# How does hydroxide activity change the driving voltage of zincating?

**Question**

I have a sputtered aluminium film in a warm zincate bath at 40 °C. Zinc plates out of $\mathrm{Zn(OH)_4^{2-}}$ while the aluminium dissolves as $\mathrm{Al(OH)_4^-}$. Hydroxide appears on both sides of my bookkeeping: the dissolving aluminium takes it up, and the zincate gives it back. If I raise the hydroxide activity and keep the zincate and aluminate activities fixed, does the voltage that drives the exchange go up or down, and by how much per decade? I would like to see it derived in two ways that do not lean on each other.

---

**Answer**

It goes down. With $E$ the driving voltage and $a_\mathrm{OH}$ the hydroxide activity,

$$\left(\frac{\partial E}{\partial \ln a_\mathrm{OH}}\right)_{T,\,p,\,a_Z,\,a_A}=-\frac{2}{3}\,\frac{RT}{F}.$$

This is a fall of 41.4 mV per decade at 40 °C, and of 39.4 mV per decade at 25 °C. The first derivation balances energy for the whole reaction. The second balances reaction rates at each metal separately and uses no Gibbs energy.

## Set-up and sign convention

Take a cell with a zinc electrode and an aluminium electrode in the same bath, so that there is no liquid junction. The zinc piece exchanges zincate and nothing else; the aluminium piece exchanges aluminate and nothing else:

$$\mathrm{Zn(OH)_4^{2-}+2e^-\rightleftharpoons Zn+4\,OH^-}$$

$$\mathrm{Al+4\,OH^-\rightleftharpoons Al(OH)_4^-+3e^-}$$

Both electrodes carry leads of the same metal. The voltage $E$ is the potential of the lead on zinc minus that of the lead on aluminium, at zero current. A positive $E$ means that zinc deposition with aluminium dissolution runs downhill in free energy.

The activities are $a_Z$ for zincate, $a_A$ for aluminate and $a_\mathrm{OH}$ for hydroxide. They are dimensionless, and one convention for single-ion activities is used for all three ions.

## Derivation 1: energy balance of the whole reaction

**Step 1: the coefficients.** Write the exchange as

$$\alpha\,\mathrm{Zn(OH)_4^{2-}}+\beta\,\mathrm{Al}\rightarrow\alpha\,\mathrm{Zn}+\beta\,\mathrm{Al(OH)_4^-}+\varepsilon\,\mathrm{OH^-},$$

which already conserves zinc and aluminium. Conservation of hydroxide groups and of charge requires

$$4\alpha=4\beta+\varepsilon,\qquad 2\alpha=\beta+\varepsilon.$$

Subtracting the second equation from the first gives $2\alpha=3\beta$. The smallest whole numbers are $\alpha=3$, $\beta=2$, and then $\varepsilon=4$:

$$\mathrm{3\,Zn(OH)_4^{2-}+2\,Al\rightarrow 3\,Zn+2\,Al(OH)_4^-+4\,OH^-}.$$

Three zincate ions take up two electrons each, so six electrons pass per reaction as written. Twelve hydroxide groups arrive with the zincate, eight leave with the aluminate, and four are set free. Hydroxide is a net product.

**Step 2: the work.** Oppose the cell with an external source whose voltage equals $E$, and let the reaction advance reversibly by $d\xi$ moles at constant temperature and pressure. A charge $6F\,d\xi$ passes through the external circuit from the zinc lead to the aluminium lead. The cell delivers the electrical work $6FE\,d\xi$. In a reversible change at constant $T$ and $p$, this work equals the decrease of the Gibbs energy:

$$6FE\,d\xi=-\Delta_rG\,d\xi\quad\Rightarrow\quad E=-\frac{\Delta_rG}{6F}.$$

**Step 3: the chemical potentials.** The reaction energy is

$$\Delta_rG=3\mu_\mathrm{Zn}+2\mu_A+4\mu_\mathrm{OH}-3\mu_Z-2\mu_\mathrm{Al}.$$

All ions sit in one solution at one electric potential. The ionic charge is $-6$ on both sides of the reaction, so the electrostatic energies cancel. For each dissolved ion, $\mu_i=\mu_i^\circ+RT\ln a_i$. Insert this and divide by $-6F$:

$$E=E^*+\frac{RT}{2F}\ln a_Z-\frac{RT}{3F}\ln a_A-\frac{2}{3}\frac{RT}{F}\ln a_\mathrm{OH},$$

$$E^*=\frac{3\mu_Z^\circ+2\mu_\mathrm{Al}-3\mu_\mathrm{Zn}-2\mu_A^\circ-4\mu_\mathrm{OH}^\circ}{6F}.$$

**Step 4: the slope.** At fixed $T$, $p$, $a_Z$ and $a_A$, and with the state of the two metals unchanged, the last logarithm alone varies. Its coefficient is $-4RT/(6F)=-\tfrac{2}{3}RT/F$, which is the stated result.

**What the sputtered film changes.** Let the film's aluminium have a chemical potential higher by $\Delta\mu$ than that of a reference piece of aluminium. Then $E^*$ rises by $2\Delta\mu/(6F)=\Delta\mu/(3F)$. For an assumed excess of 1 kJ/mol the rise is 3.45 mV. This shift does not contain $a_\mathrm{OH}$, so it moves the line of $E$ against $\ln a_\mathrm{OH}$ up without tilting it.

## Derivation 2: rate balance at each metal

Now forget the Gibbs energy and ask at which potential each electrode stops passing current. Let $u$ be the potential of the zinc minus that of the solution, $w$ the same difference for the aluminium, and $f=F/(RT)$.

**Step 1: a mechanism for zinc.** The model takes four steps in sequence, each of which releases one hydroxide ion:

1. $\mathrm{Zn(OH)_4^{2-}\rightleftharpoons Zn(OH)_3^-+OH^-}$
2. $\mathrm{Zn(OH)_3^-\rightleftharpoons Zn(OH)_2+OH^-}$
3. $\mathrm{Zn(OH)_2+e^-\rightleftharpoons ZnOH+OH^-}$
4. $\mathrm{ZnOH+e^-\rightleftharpoons Zn+OH^-}$

Let $y_3,y_2,y_1$ be the activities of the intermediates with three, two and one hydroxide groups. With mass-action rates, forward constants $k_j$ and backward constants $k_{-j}$, the net rates are

$$v_1=k_1a_Z-k_{-1}y_3a_\mathrm{OH},$$

$$v_2=k_2y_3-k_{-2}y_2a_\mathrm{OH},$$

$$v_3=k_3y_2e^{-b_3fu}-k_{-3}y_1a_\mathrm{OH}e^{(1-b_3)fu},$$

$$v_4=k_4y_1e^{-b_4fu}-k_{-4}a_\mathrm{OH}e^{(1-b_4)fu}.$$

The numbers $b_3$ and $b_4$ are symmetry factors. They say how the effect of the potential is split between the two directions of an electron step.

**Step 2: zero current at zinc.** In a steady state no intermediate accumulates, so $v_1=v_2=v_3=v_4$. Steps 3 and 4 each carry one electron, so zero current means that this common rate is zero. Each forward rate therefore equals its backward rate. Multiply the four forward rates together, do the same with the four backward rates, and set the products equal. The intermediates $y_3,y_2,y_1$ occur once on each side and cancel:

$$k_1k_2k_3k_4\,a_Z\,e^{-(b_3+b_4)fu}=k_{-1}k_{-2}k_{-3}k_{-4}\,a_\mathrm{OH}^4\,e^{(2-b_3-b_4)fu}.$$

The symmetry factors cancel as well. With $K_Z=k_1k_2k_3k_4/(k_{-1}k_{-2}k_{-3}k_{-4})$,

$$e^{2fu}=\frac{K_Z\,a_Z}{a_\mathrm{OH}^4}\quad\Rightarrow\quad u=\frac{RT}{2F}\left(\ln K_Z+\ln a_Z-4\ln a_\mathrm{OH}\right).$$

So $u$ changes by $-2RT/F$ per unit of $\ln a_\mathrm{OH}$.

**Step 3: a mechanism for aluminium.** The model again takes four steps, each of which now consumes one hydroxide ion:

1. $\mathrm{Al+OH^-\rightleftharpoons AlOH+e^-}$
2. $\mathrm{AlOH+OH^-\rightleftharpoons Al(OH)_2+e^-}$
3. $\mathrm{Al(OH)_2+OH^-\rightleftharpoons Al(OH)_3+e^-}$
4. $\mathrm{Al(OH)_3+OH^-\rightleftharpoons Al(OH)_4^-}$

Let the forward constants be $h_j$ and the backward constants $h_{-j}$. In electron step $j$ the forward rate carries the factor $e^{(1-g_j)fw}$ and the backward rate carries $e^{-g_jfw}$, where $g_j$ is the symmetry factor. The activity of the solid aluminium is constant and is absorbed in $h_1$.

**Step 4: zero current at aluminium.** The same argument makes every step balance. In the product of the four balances the intermediates cancel. With $g=g_1+g_2+g_3$,

$$h_1h_2h_3h_4\,a_\mathrm{OH}^4\,e^{(3-g)fw}=h_{-1}h_{-2}h_{-3}h_{-4}\,a_A\,e^{-gfw}.$$

With $K_A=h_1h_2h_3h_4/(h_{-1}h_{-2}h_{-3}h_{-4})$,

$$e^{3fw}=\frac{a_A}{K_A\,a_\mathrm{OH}^4}\quad\Rightarrow\quad w=\frac{RT}{3F}\left(\ln a_A-\ln K_A-4\ln a_\mathrm{OH}\right).$$

So $w$ changes by $-\tfrac{4}{3}RT/F$ per unit of $\ln a_\mathrm{OH}$.

**Step 5: the difference.** The voltage between the leads is $E=u-w+C$. The constant $C$ collects the contact potentials between the metals and does not depend on the bath. Hence

$$\frac{\partial E}{\partial\ln a_\mathrm{OH}}=\frac{RT}{F}\left(-2+\frac{4}{3}\right)=-\frac{2}{3}\frac{RT}{F}.$$

This is the result of the first derivation, reached from the condition of zero current.

**Why hydroxide does not help on balance.** Hydroxide lowers the potential of the aluminium, which by itself would raise $E$. It lowers the potential of the zinc by more. Each half-reaction involves four hydroxide ions, but zinc spreads their effect over two electrons and aluminium spreads it over three.

The plot below shows how $u$, $w$ and $E$ change from their values at $a_\mathrm{OH}=1$, at 40 °C and with $a_Z$ and $a_A$ fixed. Both electrode potentials fall, but the zinc line is the steeper one. The gap that opens between the two is the fall of $E$, which reaches 41.4 mV after one decade.

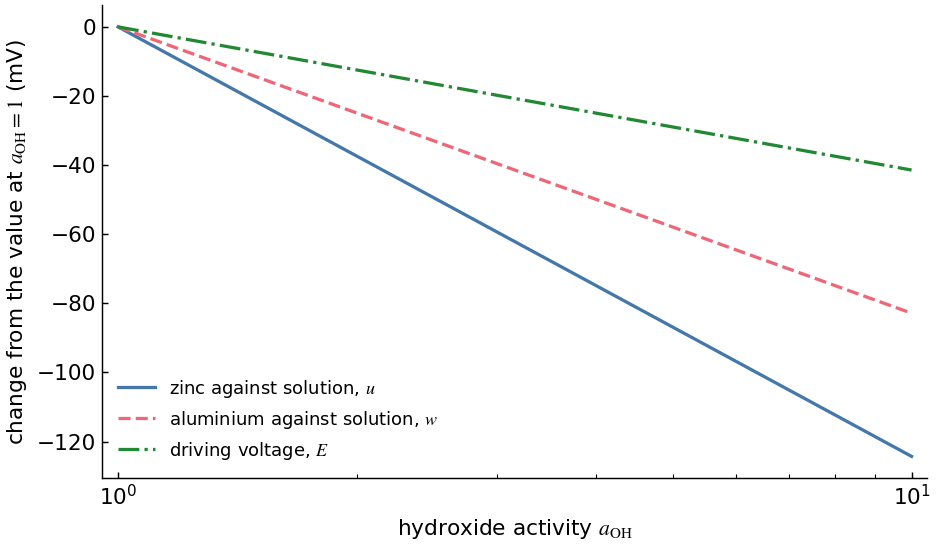

**How much depends on the chosen steps.** Suppose that hydroxide ions are released or consumed in other steps of the sequence. The powers of $a_\mathrm{OH}$ in the individual rates then change. In the product of all balances the total power is still four, because the steps must add up to the same half-reaction. The slope stays as it is.

## What each route assumes

**Both routes** assume the following:

- Zinc is present in the reaction as $\mathrm{Zn(OH)_4^{2-}}$ and aluminium as $\mathrm{Al(OH)_4^-}$.
- Each electrode exchanges its own ion alone. Hydrogen evolution and an oxide layer on the aluminium are left out.
- Temperature, pressure, $a_Z$ and $a_A$ are held fixed, and hydroxide does not alter the state of the two metals.

**Derivation 1** assumes in addition:

- The cell can be run reversibly, so that electrical work equals the decrease of the Gibbs energy.
- The chemical potential of each ion has the form $\mu_i^\circ+RT\ln a_i$, which defines the activity. Ideal solution behaviour is not required.

It needs no mechanism, no rate constant and no symmetry factor.

**Derivation 2** assumes in addition:

- Each electrode reacts through one unbranched sequence of steps, and its intermediates are in a steady state.
- The rates follow mass action in the activities, with the bath activities holding at the surface.
- In each electron step the forward and backward exponents differ by one full $fu$ or $fw$.
- The ratios $K_Z$ and $K_A$ do not depend on $a_\mathrm{OH}$. The individual constants may do so, as long as the forward and backward constants of a step change by the same factor.

It needs no Gibbs energy and no reversible work.

**The single-ion convention.** A change of convention multiplies the activity of an ion of charge number $z_i$ by $e^{z_i\lambda}$, with one $\lambda$ for all ions. In the formulas above, $u$ and $w$ then both shift by $\lambda RT/F$, and $E$ does not shift. The separate slopes of $u$ and $w$ therefore refer to the chosen convention, while the formula for $E$ keeps its form in each of them.

## Numbers for the bath

The fall of each potential when $a_\mathrm{OH}$ rises tenfold is:

| Quantity | Fall at 40 °C (mV) | Fall at 25 °C (mV) |
|---|---|---|
| Zinc against solution, $u$ | 124 | 118 |
| Aluminium against solution, $w$ | 82.8 | 78.9 |
| Driving voltage, $E$ | 41.4 | 39.4 |

Two electrons pass per zinc atom, so the free energy released per mole of zinc is $2FE$. At 40 °C it falls by 7.99 kJ/mol per decade of hydroxide activity.

As an example, let the hydroxide activity rise from 4 to 8 at 40 °C, with $a_Z$ and $a_A$ fixed. The driving voltage falls by

$$\Delta=\frac{2}{3}\frac{RT}{F}\ln\frac{a_{\mathrm{OH},2}}{a_{\mathrm{OH},1}},$$

which is 12.5 mV. The full formula for $E$ also tells how to win this back through the zincate. At fixed $a_A$, constant $E$ requires

$$\tfrac12\,d\ln a_Z=\tfrac23\,d\ln a_\mathrm{OH}\quad\Rightarrow\quad a_Z\propto a_\mathrm{OH}^{4/3}.$$

In the example the zincate activity has to grow by a factor of 2.52. If the zincate activity is held fixed instead, constant $E$ requires $a_A\propto a_\mathrm{OH}^{-2}$, and the aluminate activity has to be multiplied by 0.250.